# Reciprocal sum rule for the swings of independent gates

**The statement.** A semiconductor film lies between gate 1 and gate 2, each behind its own dielectric. At one bias point in weak inversion, gate 1 is swept with gate 2 held, then gate 2 is swept with gate 1 held. With $I$ the drain current, the two local swings are

$$S_1=\left(\frac{\partial \log_{10} I}{\partial V_{G1}}\right)^{-1},\qquad S_2=\left(\frac{\partial \log_{10} I}{\partial V_{G2}}\right)^{-1},$$

and they satisfy

$$\frac1{S_1}+\frac1{S_2}=\frac{q}{kT\ln 10}.$$

The comments below take the phrases behind this statement one by one. Here $q>0$ is the elementary charge, $k$ the Boltzmann constant and $T$ the temperature. Voltages are measured from the source, and the channel conducts by electrons.

## Comment 1. On "fully depleted, long channel, weak inversion"

These words stand for five premises.

1. The coordinate $x$ runs across the film, from $x=0$ at dielectric 1 to $x=t$ at dielectric 2. The channel is so long that the potential $\psi$ depends on $x$ alone, and the regions next to source and drain are left out.
2. The charge density in the film is $-qN_A$, with a uniform acceptor density $N_A$. Hole charge is dropped (full depletion), and so is electron charge (weak inversion).
3. The dielectrics have capacitances $C_1$ and $C_2$ per area and the film has permittivity $\varepsilon$. Interface charge is fixed, so there are no traps that charge or discharge during a sweep.
4. Electrons obey Boltzmann statistics. The zero of $\psi$ is chosen so that $n=n_i e^{q\psi/kT}$ for electrons in equilibrium with the source, where $n_i$ is the intrinsic density.
5. Electrons move by drift and diffusion along the channel with constant mobility $\mu$. No current flows across the film, and there is no generation or recombination.

Work-function differences, fixed interface charge and the choice of zero for $\psi$ add a constant to each gate voltage. Write $V_j=V_{Gj}-\phi_j$ with constant $\phi_j$. Then $\partial/\partial V_{Gj}=\partial/\partial V_j$, and the offsets drop out of both swings.

## Comment 2. On the potential in the film

Poisson's equation and the continuity of the displacement at the two interfaces read

$$\varepsilon\psi''=qN_A,\qquad -\varepsilon\psi'(0)=C_1[V_1-\psi(0)],\qquad \varepsilon\psi'(t)=C_2[V_2-\psi(t)].$$

The signs follow from the displacement component $D_x=-\varepsilon\psi'$. It points from gate 1 into the film when $V_1>\psi(0)$, and from gate 2 into the film, along $-x$, when $V_2>\psi(t)$.

It helps to count inverse capacitances from each gate to the plane $x$:

$$R_1(x)=\frac1{C_1}+\frac{x}{\varepsilon},\qquad R_2(x)=\frac1{C_2}+\frac{t-x}{\varepsilon},\qquad R=\frac1{C_1}+\frac t\varepsilon+\frac1{C_2}.$$

For every $x$,

$$R_1(x)+R_2(x)=R.$$

The solution is

$$\psi(x)=\frac{R_2(x)}{R}V_1+\frac{R_1(x)}{R}V_2-\psi_d(x),$$

with the doping part

$$\psi_d(x)=D_1R_1(x)-\frac{qN_Ax^2}{2\varepsilon},\qquad D_1=\frac{qN_At}{R}\left(\frac1{C_2}+\frac{t}{2\varepsilon}\right).$$

**Check of the gate part.** The function $h=R_2/R$ is linear, so $h''=0$. At $x=0$, $-\varepsilon h'=1/R$, and $C_1[1-h(0)]=C_1R_1(0)/R=1/R$. At $x=t$, $\varepsilon h'=-1/R$, and $-C_2h(t)=-1/R$. Thus $h$ is the response to a unit voltage on gate 1 with gate 2 at zero. Exchanging the gates gives $R_1/R$.

**Check of the doping part.** Two derivatives give $\varepsilon\psi_d''=-qN_A$. At $x=0$, $\varepsilon\psi_d'=D_1=C_1\psi_d(0)$. At $x=t$ the condition is $-\varepsilon\psi_d'(t)=C_2\psi_d(t)$, that is

$$\frac{qN_At-D_1}{C_2}=D_1\left(\frac1{C_1}+\frac t\varepsilon\right)-\frac{qN_At^2}{2\varepsilon}.$$

Collecting $D_1$ gives $D_1R=qN_At\,[1/C_2+t/(2\varepsilon)]$, as stated.

**Uniqueness.** The difference of two solutions is $a+bx$ with $\varepsilon b=C_1a$ and $\varepsilon b=-C_2(a+bt)$. The first equation gives $a+bt=a(1+C_1t/\varepsilon)$, which has the sign of $a$. The second then equates $C_1a$ with a quantity of the opposite sign. Hence $a=b=0$.

## Comment 3. On the step from potential to current

Let the electron quasi-Fermi level at position $y$ along the channel lie $qV(y)$ below its value at the source. Since no current crosses the film, $V$ does not depend on $x$. The electron density is $n=n_ie^{q(\psi-V)/kT}$, and for channel width $W$ the current is

$$I=qW\mu\,\frac{dV}{dy}\int_0^t n\,dx .$$

It is the same at every $y$. Integration over the channel length $L$, from $V=0$ to the drain voltage $V_D$, gives

$$I=\frac WL\,\mu kT n_i\left(1-e^{-qV_D/kT}\right)Z,\qquad Z=\int_0^t e^{q\psi(x)/kT}dx,$$

because $\int_0^{V_D}e^{-qV/kT}dV=(kT/q)(1-e^{-qV_D/kT})$. The gate voltages enter through $Z$ alone. The sum rule therefore holds at any fixed $V_D>0$ under the premises.

## Comment 4. On the sum rule itself: a common shift

Add the same voltage $s$ to both gates. In the potential of Comment 2 the weights $R_2/R$ and $R_1/R$ add to one, so $\psi(x)$ becomes $\psi(x)+s$ at every $x$. Then $Z$ becomes $e^{qs/kT}Z$, and

$$\log_{10}I(V_1+s,V_2+s)=\log_{10}I(V_1,V_2)+\frac{qs}{kT\ln10}.$$

Differentiate at $s=0$. The chain rule turns the left side into the sum of the two partial derivatives:

$$\frac{\partial\log_{10}I}{\partial V_1}+\frac{\partial\log_{10}I}{\partial V_2}=\frac{q}{kT\ln10}.$$

The terms on the left are $1/S_1$ and $1/S_2$, which proves the rule.

The right side contains no thickness, permittivity or doping. It is the reciprocal of

$$S_0=\frac{kT\ln10}{q},$$

the swing obtained when both gates are driven together by equal increments. What adds is decades per volt, not volts per decade.

**A weaker premise on mobility.** Let $\mu$ depend on $x$ and on the local transverse field $-\psi'(x)$. Then $\mu Z$ is replaced by $\int_0^t\mu\,e^{q\psi/kT}dx$. A common shift leaves $\psi'$ unchanged, so this integral again acquires the factor $e^{qs/kT}$ and the sum rule stands. The separate swings in the next comment do use constant $\mu$.

## Comment 5. On the separate swings

Differentiate $\ln Z$ with respect to $V_1$ at fixed $V_2$:

$$\frac{\partial\ln Z}{\partial V_1}=\frac{q}{kT}\,\frac{\int_0^t [R_2(x)/R]\,e^{q\psi/kT}dx}{\int_0^t e^{q\psi/kT}dx}.$$

This is an average weighted by the electron density. Since $R_2$ is linear in $x$, its average equals its value at the average position, the electron centroid

$$\bar x=\frac1Z\int_0^t x\,e^{q\psi(x)/kT}dx .$$

The factor $e^{-qV/kT}$ cancels from this average, so $\bar x$ is the same all along the channel. The same steps for gate 2 lead to

$$S_1=S_0\frac{R}{R_2(\bar x)},\qquad S_2=S_0\frac{R}{R_1(\bar x)}.$$

Adding the reciprocals reproduces the sum rule through $R_1+R_2=R$. Both $R_1(\bar x)$ and $R_2(\bar x)$ are positive and smaller than $R$, so each single-gate swing is larger than $S_0$. Moving the centroid towards gate 2 raises $S_1$ and lowers $S_2$.

**The same content at constant current.** Along a line of constant $I$ in the plane of the gate voltages,

$$\gamma\equiv-\frac{dV_2}{dV_1}=\frac{\partial\log_{10}I/\partial V_1}{\partial\log_{10}I/\partial V_2}=\frac{S_2}{S_1}.$$

Inserting $S_2=\gamma S_1$ into the sum rule gives $S_1=S_0(1+1/\gamma)$ and $S_2=S_0(1+\gamma)$. The slope of the constant-current line and the temperature thus fix both swings.

## Comment 6. On "one common bias point"

Suppose $S_1$ is taken at point A and $S_2$ at another point B, with centroids $\bar x_A$ and $\bar x_B$. Comment 5 gives

$$\frac1{S_1^A}+\frac1{S_2^B}=\frac{R_2(\bar x_A)+R_1(\bar x_B)}{S_0R}=\frac1{S_0}\left(1+\frac{\bar x_B-\bar x_A}{\varepsilon R}\right).$$

The mixed sum equals $1/S_0$ when the two centroids coincide. It is too large when the electrons at B lie nearer to gate 2 than those at A, and too small in the opposite case. The condition of a common bias point removes this term.

The swings are also local slopes. Over a finite sweep of one gate the centroid may move, and the slope then changes along the curve.

## Comment 7. On "without interface traps"

Place traps at interface 1 whose charge per area changes by $-C_{it}\,d\psi(0)$, and take $V_D$ small enough that the quasi-Fermi level is that of the source throughout. Let $u(x)=d\psi/ds$ be the response to a common shift, and $w=1-u$ its deficit. The boundary condition at $x=0$ becomes

$$\varepsilon w'(0)=C_1w(0)-C_{it}[1-w(0)],$$

while $w''=0$ and $-\varepsilon w'(t)=C_2w(t)$. The last two conditions require $w=AR_2(x)$. The first then gives $-A=C_1AR_2(0)-C_{it}[1-AR_2(0)]$. With $1+C_1R_2(0)=C_1R$ this yields

$$w(x)=\frac{C_{it}R_2(x)}{C_1R+C_{it}R_2(0)}.$$

The slope of $\log_{10}I$ under a common shift is the density-weighted average of $u$ divided by $S_0$. As $w$ is linear,

$$\frac1{S_1}+\frac1{S_2}=\frac1{S_0}\left[1-\frac{C_{it}R_2(\bar x)}{C_1R+C_{it}R_2(0)}\right].$$

For $C_{it}>0$ the sum falls below $1/S_0$. Fixed charge has $C_{it}=0$ and leaves the rule intact.

## Comment 8. On dropping the electron charge

The electron charge also responds to a common shift, and its effect can be bounded. Keep the other premises, remove the traps, take $V_D$ small, and restore the electrons: $\varepsilon\psi''=q(N_A+n)$. Differentiation with respect to $s$ gives

$$\varepsilon u''=c(x)\,u,\qquad c=\frac{q^2n}{kT}>0,$$

with $-\varepsilon u'(0)=C_1[1-u(0)]$ and $\varepsilon u'(t)=C_2[1-u(t)]$.

**First, $u\ge0$.** At a negative minimum inside the film, $u''\ge0$ would contradict $\varepsilon u''=cu<0$. At $x=0$, a negative $u$ makes $u'(0)<0$, so $u$ falls further into the film. At $x=t$, a negative $u$ makes $u'(t)>0$, so lower values lie inside. A negative minimum is thus impossible.

**Second, an integral form.** The deficit $w=1-u$ obeys $-\varepsilon w''=cu$, $\varepsilon w'(0)=C_1w(0)$ and $-\varepsilon w'(t)=C_2w(t)$. Hence

$$w(x)=\int_0^tG(x,x')\,c(x')\,u(x')\,dx',\qquad G(x,x')=\frac{R_1(x_<)R_2(x_>)}{R},$$

where $x_<$ and $x_>$ are the smaller and the larger of $x,x'$. This $G$ meets both boundary conditions. Its slope times $\varepsilon$ drops by $[R_2(x')+R_1(x')]/R=1$ at $x=x'$, as a unit source requires.

**Third, the bound.** Since $G>0$ and $u\ge0$, we have $w\ge0$ and so $u\le1$. Moreover $G(x,x')\le R_1(x')R_2(x')/R\le R/4$, because two positive numbers with sum $R$ have a product of at most $R^2/4$. With the sheet density $N_s=\int_0^tn\,dx$,

$$0\le1-S_0\left(\frac1{S_1}+\frac1{S_2}\right)\le\frac{q^2N_s}{kT}\,\frac R4 .$$

The same $G$ shows that the electrons lower the potential by $\int_0^tG\,qn\,dx'\ge0$. The value of $N_s$ computed from the depletion potential is therefore at least the true one, and it may be used in the bound.

## Comment 9. A germanium film with unequal gate stacks

Take a model film at 300 K with thickness 10 nm and acceptor density 5 × 10¹⁷ cm⁻³. The static relative permittivity of germanium is 16.2 (compiled value, Ioffe Institute). The dielectrics are 3 nm thick at gate 1 and 8 nm at gate 2, both with an assumed relative permittivity of 10. The intrinsic density is an assumed 2 × 10¹³ cm⁻³. The swings below belong to this model.

At bias point A the offset-corrected gate voltages are $V_1=$ 0.15 V and $V_2=$ 0.05 V. Integration of the potential of Comment 2 puts the centroid at $\bar x_A=$ 3.55 nm. Comment 5 then gives:

| Driven gate | Swing (mV per decade) | Reciprocal (decades per volt) |
|---|---|---|
| gate 1 alone | 85.33 | 11.72 |
| gate 2 alone | 196.9 | 5.080 |
| both together | 59.53 | 16.80 |

The first two reciprocals add to the third, up to rounding. As a check that does not use the centroid, central differences of $\log_{10}Z$ with a step of 0.1 mV give 11.72 and 5.080 decades per volt. The constant-current slope at A is $\gamma=$ 2.31.

The dropped charges can be assessed at the same point. The depletion potential gives an electron sheet density of 6.94 × 10⁸ cm⁻². By Comment 8, at small drain voltage, the electrons lower the sum of reciprocals by at most 0.21 percent. The hole charge computed from $p=n_ie^{-q\psi/kT}$ is 1.5 × 10⁻⁶ times the acceptor charge.

Now let $S_2$ be read at point B instead, where the two gate voltages are exchanged. The centroid there is $\bar x_B=$ 5.94 nm, and the mixed sum $1/S_1^A+1/S_2^B$ is 1.086 times $q/(kT\ln10)$. At the common point A the factor is one.

As $V_1$ rises, $S_1$ falls and $S_2$ grows, yet the reciprocal of $1/S_1+1/S_2$ stays at $S_0=$ 59.53 mV per decade. The curves are computed for the model film at 300 K with $V_2$ held at 0.05 V, and both swings are taken at the same bias point for each $V_1$.

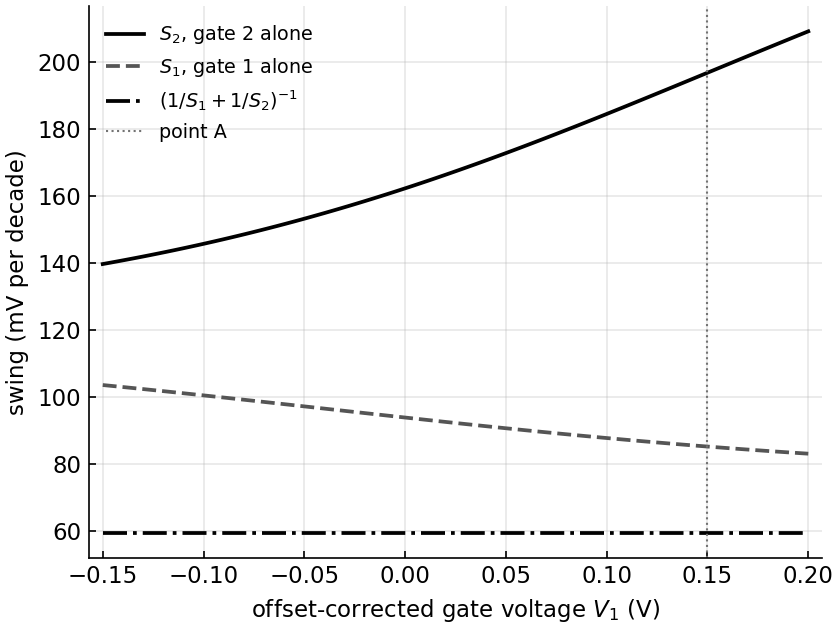

